Silyl, SiH₃, has three equivalent Si–H bonds and one unpaired electron. Build four normalized hybrids from silicon 3s and 3p: one for the radical (n), and three for the bonds (b), pointing at the hydrogens. Their s shares are $s_n$ and $s_b$; $S_{bb}$ and $S_{nb}$ are their overlaps. A 266 G silicon-29 coupling, referred to a calculated Slater-exchange atom, fixes $s_n=16.4\,\%$ in panel (a). The solid curves there impose orthogonality only, with no condition on the total s share.

**Problem.** (i) How much of the 3s orbital do four orthogonal hybrids use? (ii) What overlap does the model assign to the B3LYP orbital in panel (b)?

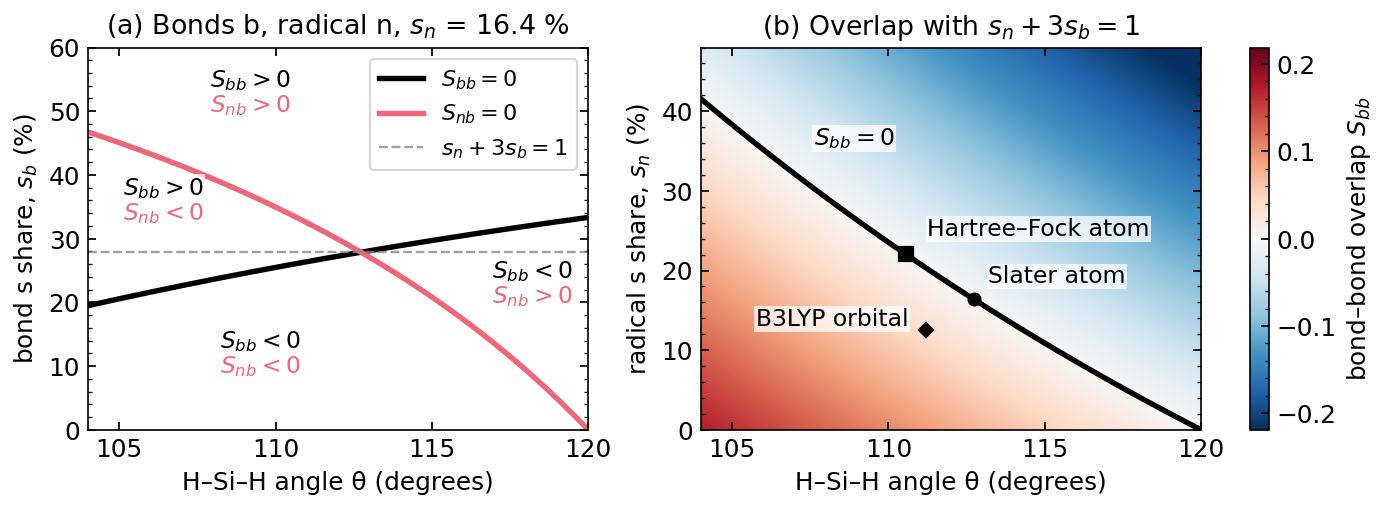

**Solution.** (i) Both overlaps vanish only where the solid curves cross. The height there is $s_b\approx 28\,\%$, so

$$s_n+3s_b\approx 16.4+3(28)=100.4\,\%,$$

which is 100 % within reading accuracy. Four orthonormal hybrids span the whole four-orbital space, so no 3s character can be left over.

The converse fails. Every point of the dashed line uses exactly one 3s orbital, yet to the left of the crossing it runs through the region $S_{bb}>0$, $S_{nb}<0$. Closing the angle at fixed $s_b$ turns the bond hybrids towards one another and further from the radical's large lobe. Orthogonality therefore selects one angle on this line: drop from the crossing to the axis to read it.

(ii) The diamond lies near $\theta=111^\circ$, $s_n=0.125$. The sum rule gives $s_b=0.292$, hence

$$S_{bb}=s_b+(1-s_b)\cos\theta\approx 0.292-0.708(0.358)\approx 0.04.$$

The pale red beneath the diamond agrees in sign. Its horizontal distance to the black line is the angle error made by demanding $S_{bb}=0$ for this orbital.

This does not make the molecule's bond orbitals non-orthogonal. Their hydrogen parts can cancel an overlap between the silicon parts, and the silicon hybrids may also point away from the nuclei. The map cannot separate these two causes.